# Dissolution of a metal pad into stagnant solder: scaling and limits

## Statement

A flat pad with metal concentration $C_p$ fills $x<0$ and solute-free liquid solder fills $x>0$ at time $t=0$. Concentrations are amounts per volume. The pad surface recedes to $x=-s(t)$. The premises are:

- the liquid touching the pad has the saturation concentration $C_s<C_p$, and no reaction layer forms;
- the diffusivity $D$ in the liquid is constant, and no solder enters the pad;
- a metal atom takes up the same volume in pad and liquid, and partial volumes do not depend on composition, so dissolution drives no volume flow.

With $\sigma=C_s/C_p$ and $S=C_s/(C_p-C_s)=\sigma/(1-\sigma)$,

$$s=2\lambda\sqrt{Dt},\qquad \sqrt{\pi}\,\lambda e^{\lambda^2}\,[1+\operatorname{erf}\lambda]=S. \tag{1}$$

The limits are

$$\lambda=\frac{\sigma}{\sqrt\pi}\left[1+\left(1-\frac2\pi\right)\sigma+O(\sigma^2)\right],\qquad \sigma\to0, \tag{2}$$

$$2\sqrt\pi\,\lambda e^{\lambda^2}=S+1-\frac{1}{2\lambda^2}+O(\lambda^{-4}),\qquad \sigma\to1. \tag{3}$$

The crossover, where the local exponent $d\ln\lambda/d\ln S$ equals $1/2$, lies at $\lambda=$ 0.594, $\sigma=$ 0.705.

For solder of finite height $H$ and small $\sigma$, the square-root law gives way to saturation around $t_H=\pi H^2/(4D)$.

## Dimensional analysis

The inputs are $D$, $t$, $C_s$ and $C_p$. Amount of substance enters through the two concentrations, so they can appear in $s$ through the ratio $\sigma$ alone. The length that $D$ and $t$ form is $\sqrt{Dt}$. Hence $s=\sqrt{Dt}\,f(\sigma)$, and $f=2\lambda$.

At fixed $\sigma$, the exponents of $D$ and $t$ are therefore $1/2$ at every value of either. A change of regime comes from $\sigma$, or from a further length such as $H$.

## Proof of the recession law

The function

$$c=C_s\,\frac{\operatorname{erfc}\!\big(x/2\sqrt{Dt}\big)}{1+\operatorname{erf}\lambda}$$

solves $\partial_t c=D\,\partial_x^2c$, vanishes far from the pad, and equals $C_s$ at $x=-2\lambda\sqrt{Dt}$, because $\operatorname{erfc}(-\lambda)=1+\operatorname{erf}\lambda$.

When the surface recedes by $ds$, the pad releases $C_p\,ds$ per area. The liquid that fills the vacated layer retains $C_s\,ds$. The rest diffuses away:

$$(C_p-C_s)\frac{ds}{dt}=-D\,\frac{\partial c}{\partial x}\bigg|_{x=-s}.$$

The left side is $(C_p-C_s)\lambda\sqrt{D/t}$. The right side is $C_s\sqrt{D/(\pi t)}\;e^{-\lambda^2}/(1+\operatorname{erf}\lambda)$. Equating them gives (1). Its left side rises from 0 to infinity with $\lambda$, so each $S>0$ has one root.

## Small solubility ratio

Expanding (1) gives

$$S=\sqrt\pi\,\lambda+2\lambda^2+\sqrt\pi\,\lambda^3+O(\lambda^4),$$

and inversion gives $\sqrt\pi\,\lambda=S-(2/\pi)S^2+O(S^3)$. Inserting $S=\sigma+\sigma^2+O(\sigma^3)$ yields (2), so that

$$s\simeq\frac{2C_s}{C_p}\sqrt{\frac{Dt}{\pi}}.$$

In this regime $s$ is proportional to $C_s$ and to $1/C_p$. The correction has two parts. The term $+\sigma$ arises because the vacated layer retains solute, which reduces the amount that must diffuse away. The term $-2\sigma/\pi$ arises because the receding surface stretches the concentration profile.

## Solubility ratio near one

Since $1+\operatorname{erf}\lambda=2-\operatorname{erfc}\lambda$, (1) becomes

$$2\sqrt\pi\,\lambda e^{\lambda^2}=S+r,\qquad r=\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erfc}\lambda .$$

For $\lambda>0$,

$$\int_\lambda^\infty e^{-u^2}du<\int_\lambda^\infty\frac u\lambda\,e^{-u^2}du=\frac{e^{-\lambda^2}}{2\lambda},$$

so $0<r<1$. Repeated integration by parts gives $r=1-1/(2\lambda^2)+O(\lambda^{-4})$, which proves (3).

Let $W$ be the principal Lambert function, $We^W=z$. The bounds on $r$ enclose the root for every $S>0$:

$$\sqrt{\tfrac12W\!\left(\frac{S^2}{2\pi}\right)}<\lambda<\sqrt{\tfrac12W\!\left(\frac{(S+1)^2}{2\pi}\right)}. \tag{4}$$

With $L=\ln[(S+1)/(2\sqrt\pi)]$, the limit $\sigma\to1$ gives

$$\lambda^2=L-\tfrac12\ln L+o(1).$$

Thus $\lambda$ diverges as the square root of a logarithm when $C_s$ approaches $C_p$ from below, or $C_p$ approaches $C_s$ from above.

## Crossover in the solubility ratio

Differentiating the logarithm of (1) gives

$$\frac{d\ln\lambda}{d\ln S}=\frac{1}{1+g},\qquad g=2\lambda^2\left(1+\frac1S\right)=\frac{2\lambda^2}{\sigma}.$$

The exponent tends to 1 for small $\sigma$ and to 0 for $\sigma\to1$. It equals $1/2$ where $2\lambda^2=\sigma$.

This point is unique. With $h=e^{-\lambda^2}/(1+\operatorname{erf}\lambda)$, one has $g=2\lambda^2+2\lambda h/\sqrt\pi$ and

$$\frac{dg}{d\lambda}=4\lambda\left(1-\frac{\lambda h}{\sqrt\pi}\right)+\frac{2h}{\sqrt\pi}\left(1-\frac{2\lambda h}{\sqrt\pi}\right).$$

Because $\lambda h\le\lambda e^{-\lambda^2}\le1/\sqrt{2e}<1/2$, both brackets are positive and $g$ increases.

The plot below shows the root $\lambda$ of (1) against $\sigma$, together with the two-term form (2) and the upper bound in (4). The two-term form follows the root at small $\sigma$ and falls below it as $\sigma$ grows, while the upper bound closes in on the root towards $\sigma=1$. The vertical line marks the crossover at $\sigma=$ 0.705.

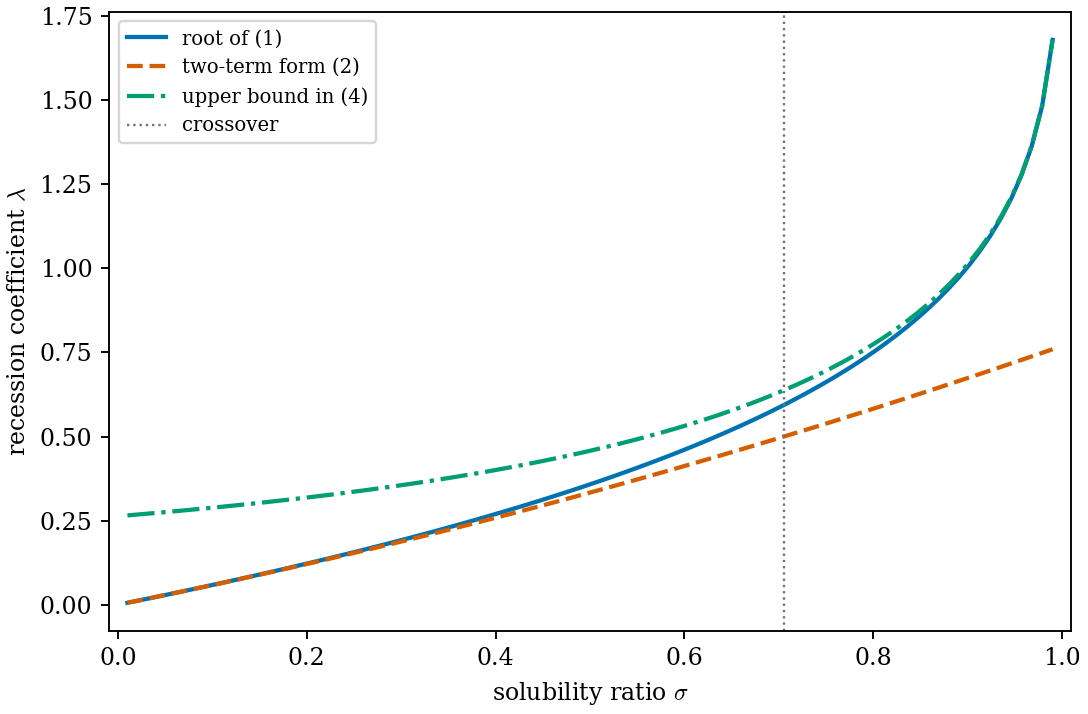

The table compares the root of (1) with the two-term form (2) and the upper bound in (4).

| $\sigma$ | root $\lambda$ | two-term form | upper bound |
|---|---|---|---|
| 0.1 | 0.0586 | 0.0585 | 0.288 |
| 0.5 | 0.358 | 0.333 | 0.458 |
| 0.9 | 1.00 | 0.674 | 1.01 |
| 0.99 | 1.68 | 0.759 | 1.68 |

## Crossover in time for a finite solder layer

Let the solder have initial height $H$ and an impermeable far side. Since $c\le C_s$, the solute balance $C_ps\le C_s(H+s)$ gives $s\le SH$. The boundary shift is thus of order $\sigma H$, and to leading order in $\sigma$ diffusion may be solved on the fixed interval $0<x<H$. With $\tau=Dt/H^2$,

$$s=\sigma H\,U(\tau),\qquad U=1-\sum_{n=0}^\infty\frac{8\,e^{-(2n+1)^2\pi^2\tau/4}}{(2n+1)^2\pi^2}. \tag{5}$$

**Proof.** The Laplace transform of $U$ in $\tau$, with variable $p$, is $p^{-3/2}\tanh\sqrt p$. Its poles give (5). For late times the first term of the sum is the leading correction:

$$U\simeq1-\frac{8}{\pi^2}e^{-\pi^2\tau/4}.$$

For early times, $\tanh\sqrt p=1-2e^{-2\sqrt p}+\dots$ gives

$$U\simeq2\sqrt{\frac\tau\pi}\left(1-2e^{-1/\tau}\right)+4\operatorname{erfc}\frac1{\sqrt\tau}.$$

The expansion of $r$, taken at $\lambda=1/\sqrt\tau$, reduces this to

$$U=2\sqrt{\frac\tau\pi}\left[1-\tau e^{-1/\tau}\,(1+O(\tau))\right].$$

The leading laws $2\sqrt{\tau/\pi}$ and 1 meet at $\tau=\pi/4$, which is $t_H$.

## Numbers for a model Ni pad in Sn at 260 °C

The model uses assumed values: $C_p=$ 150000 mol/m³, $C_s=$ 300 mol/m³, $D=$ 3 × 10⁻⁹ m²/s and $H=$ 200 µm. The results below are those of this model. The temperature enters through $C_s$ and $D$, which are assigned to 260 °C.

The solubility ratio is $\sigma=$ 0.00200, and (1) gives $\lambda=$ 0.00113. The leading small-$\sigma$ law gives 0.00113; its relative correction from (2) is 0.073 %. The model therefore lies on the small-$\lambda$ side of the crossover.

The finite layer crosses over at $t_H=$ 10.5 s. The recession in the two geometries is:

| $t$ (s) | semi-infinite solder, (1) (nm) | finite layer, (5) (nm) |
|---|---|---|
| 0.1 | 39.1 | 39.1 |
| 1 | 124 | 124 |
| 10 | 391 | 349 |
| 100 | 1240 | 400 |

The solute balance limits the recession in the finite layer to $SH=$ 401 nm. At 100 s the semi-infinite law exceeds this limit, so it cannot describe the finite layer at that time.